# Closed capture profile of a filling nitride

**The premises.** The nitride occupies $0\le x\le L$ and holds traps of uniform density $N$, all empty at first. An empty trap captures with a constant cross-section $s$; a filled trap neither captures nor emits. Electrons enter at $x=0$ uniformly over the area, none turns back, and those that reach $x=L$ leave. Transit is taken as instantaneous, so free electrons store no charge. Fluxes and densities count electrons, not charge. The flux $J(x,t)$ and the filled fraction $f(x,t)$ then obey

$$\partial_t f=sJ(1-f),\qquad \partial_x J=-sN(1-f)J=-N\,\partial_t f. \tag{1}$$

**Why time drops out.** Define the local fluence $\Phi(x,t)=\int_0^t J\,dt'$, whose value at $x=0$ is the injected fluence $F$. Integrating both equations (1) over time gives

$$f=1-e^{-s\Phi},\qquad \partial_x\Phi=-Nf. \tag{2}$$

Two current waveforms with the same $F$ therefore leave the same profile, even if the stored charge throttles the injection.

**The substitution that closes the problem.** The ratio of filled to empty traps is $u=f/(1-f)=e^{s\Phi}-1$. By (2),

$$\partial_x u=-sN\,e^{s\Phi}\left(1-e^{-s\Phi}\right)=-sNu,$$

so $u=(e^{sF}-1)e^{-sNx}$. Since $f=u/(1+u)$,

$$f(x)=\frac{e^{sF}-1}{e^{sF}+e^{sNx}-1}. \tag{3}$$

The captured areal density $Q=N\int_0^L f\,dx$ needs no new integral. The second equation of (2) makes it $F-\Phi(L)$, what entered minus what left:

$$Q=F-\frac1s\ln\left[1+e^{-sNL}\left(e^{sF}-1\right)\right]. \tag{4}$$

**The profile keeps its shape.** With $x_h=\ln(e^{sF}-1)/(sN)$, equation (3) reads $f=1/[1+e^{sN(x-x_h)}]$. Injection translates a fixed step of width scale $1/(sN)$. Its half-filled point $x_h$ passes the back face when $e^{sF}=1+e^{sNL}$.

**At high fluence, count the empty traps.** Put $a=sF$ and $b=sNL$, and let $E=NL-Q$ be the areal density of empty traps. Taking $b-a$ inside the logarithm of (4) gives

$$sE=\ln\left[1+e^{-a}\left(e^{b}-1\right)\right]. \tag{5}$$

Let $\simeq$ mean that the ratio of the two sides tends to 1 as $F\to\infty$ for a fixed film. Then

$$E\simeq\frac{e^{b}-1}{s}\,e^{-sF},\qquad 1-f\simeq e^{-s(F-Nx)}. \tag{6}$$

Every trap fills in this limit, and $Q\to NL$. The combination $F-Nx$ is the local fluence after each upstream trap has removed one electron. The remaining empty traps are more frequent at the back face than at the front by the factor $e^b$.

**The smallest model: two traps in series.** A profile needs at least two positions. Take a column through the film of area $A=2/(NL)$, with one trap representing the front half and one the back half. Send in $n=AF$ electrons one at a time, with $n$ an integer. Each passes a filled trap freely. It passes an empty trap with probability $q$, independently of earlier encounters, and is otherwise captured there. Choose

$$q=e^{-\varepsilon},\qquad \varepsilon=\frac{s}{A}=\frac b2 .$$

The empty column then transmits $q^2=e^{-b}$, as the empty film does, and $q^n=e^{-a}$.

**Three states suffice.** With $m$ traps empty, an electron gets through with probability $q^m$, whichever traps they are. Otherwise $m$ falls by one. The probabilities $P_m(n)$ obey

$$P_2(n+1)=q^2P_2(n),\qquad P_1(n+1)=qP_1(n)+(1-q^2)P_2(n),$$

with $P_2(0)=1$, $P_1(0)=0$ and $P_0=1-P_1-P_2$. The solution is

$$P_2=q^{2n},\qquad P_1=(1+q)\,q^{n-1}(1-q^n),\qquad P_0=(1-q^n)(1-q^{n-1}). \tag{7}$$

The front trap meets every electron and stays empty with probability $q^n$. Subtracting this from the mean $\langle m\rangle=P_1+2P_2$ gives the probability that the back trap is empty. The two occupation probabilities are thus

$$f_1=1-q^n,\qquad f_2=1-q^{n-1}\left[1-(1-q)q^n\right]. \tag{8}$$

**Where the logarithm sits in the model.** Follow the quantity $q^{-m}-1$. Starting from a given $m$, its expectation after one more electron is

$$q^m\,q^{-m}+(1-q^m)\,q^{1-m}-1=q\left(q^{-m}-1\right). \tag{9}$$

Each electron multiplies its mean by $q$, so $\langle q^{-m}\rangle=1+q^n(q^{-2}-1)$, as direct summation over (7) confirms. Define the exponential mean $\tilde m$ by $e^{\varepsilon\tilde m}=\langle e^{\varepsilon m}\rangle$. Then

$$\varepsilon\tilde m=\ln\left[1+e^{-a}\left(e^b-1\right)\right]=sE. \tag{10}$$

Hence $\tilde m=AE$ and $1-\tilde m/2=Q/(NL)$. The two-trap column reproduces the general law (4) exactly, for every $n$ and every $\varepsilon>0$, through this mean.

**The profile is there too.** One-way flow makes the front trap independent of what lies behind it. Applied to that trap alone, (9) gives the exponential mean $\tilde m_1$ of its vacancy:

$$\varepsilon\tilde m_1=\ln\left[1+e^{-a}\left(e^{b/2}-1\right)\right].$$

This is (5) for thickness $L/2$. The averages of (3) over the two halves of the film are therefore

$$\bar f_{\rm front}=1-\tilde m_1,\qquad \bar f_{\rm back}=1-(\tilde m-\tilde m_1). \tag{11}$$

**The ordinary mean is a different quantity.** For $n\ge1$ the number $m$ takes more than one value, and Jensen's inequality for the strictly convex exponential gives $\langle m\rangle<\tilde m$. On average the column captures more than (4) states.

The high-fluence gap can be found for a column of any number $M$ of traps, with $A=M/(NL)$ and $\varepsilon=b/M$. Step (9) holds for every $m$, so (10) is unchanged. The probabilities with $m\ge2$ are sums of terms $q^{kn}$ with $k\ge2$, while $P_1$ contains $q^n$. Thus $\langle m\rangle\simeq P_1$ and $\varepsilon\tilde m\simeq(e^\varepsilon-1)P_1$, and

$$\lim_{n\to\infty}\frac{\langle m\rangle}{\tilde m}=\frac{\varepsilon}{e^{\varepsilon}-1}. \tag{12}$$

Both means decay as $e^{-sF}$. Their prefactors agree in the limit $M\to\infty$ at fixed $b$, where a single trap removes a vanishing fraction of the flux.

**With numbers.** Assume a model film with $s$ = 2 × 10⁻¹³ cm², $N$ = 2 × 10¹⁹ cm⁻³ and $L$ = 6 nm. It holds $NL$ = 1.20 × 10¹³ traps per cm², and $b$ = 2.40. The two-trap column has $A$ = 16.7 nm², $\varepsilon$ = 1.20 and $q$ = 0.301. In the table, $Q/(NL)$ comes from (4) and the last three columns come from (7).

| $n$ | $F$ (cm⁻²) | $Q/(NL)$ | $1-\tilde m/2$ | $1-\langle m\rangle/2$ | $P_0$ |
|---|---|---|---|---|---|
| 1 | 6.00 × 10¹² | 0.4204 | 0.4204 | 0.4546 | 0 |
| 2 | 1.20 × 10¹³ | 0.7305 | 0.7305 | 0.8136 | 0.6354 |
| 3 | 1.80 × 10¹³ | 0.8991 | 0.8991 | 0.9418 | 0.8844 |
| 4 | 2.40 × 10¹³ | 0.9670 | 0.9670 | 0.9823 | 0.9647 |
| 6 | 3.60 × 10¹³ | 0.9969 | 0.9969 | 0.9984 | 0.9968 |

At $n=2$, one electron has been injected per trap. Equation (11) gives 0.841 for the front half and 0.620 for the back half, equal to the averages of (3). The occupation probabilities (8) are 0.909 and 0.718. The limiting ratio (12) is 0.517 for two traps and 0.941 for $M$ = 20.

**What "every trap filled" requires.** In the two-trap column it is an event of probability $P_0$, which vanishes for $n<2$ and approaches 1 with $1-P_0\simeq(1+q)q^{n-1}$. In the continuous film, (5) gives $E>0$ at every finite fluence, so a tolerance has to be set. Requiring $E=\delta NL$ with $0<\delta<1$ and solving (5) gives

$$F_\delta=\frac1s\ln\frac{e^b-1}{e^{\delta b}-1}. \tag{13}$$

For $\delta$ = 0.01 the model film needs $F_\delta$ = 3.01 × 10¹³ cm⁻², or 2.51 electrons per trap. Of these electrons, the fraction $(1-\delta)NL/F_\delta$ = 0.395 is stored, and the rest leave through the back face.

The back of the film fills last, as the profiles (3) show for five fluences up to $F_\delta$, with $s$ = 2 × 10⁻¹³ cm², $N$ = 2 × 10¹⁹ cm⁻³ and $L$ = 6 nm held fixed. Each curve is a piece of the same step of width scale $1/(sN)$ = 2.5 nm, whose half-filled point moves from 2.1 nm at $F=NL/2$ to 5.8 nm at $F=NL$. Even at $F_\delta$, the empty fraction is still 0.026 at the back face, against 0.0024 at the front.

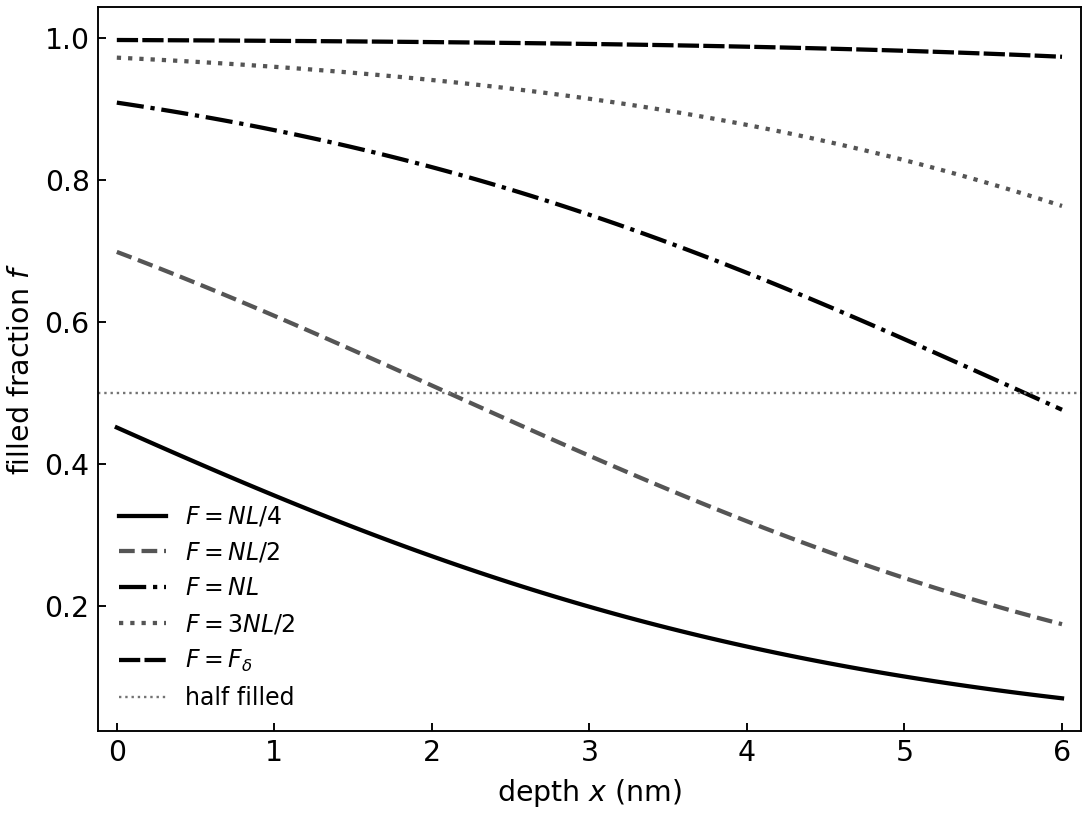

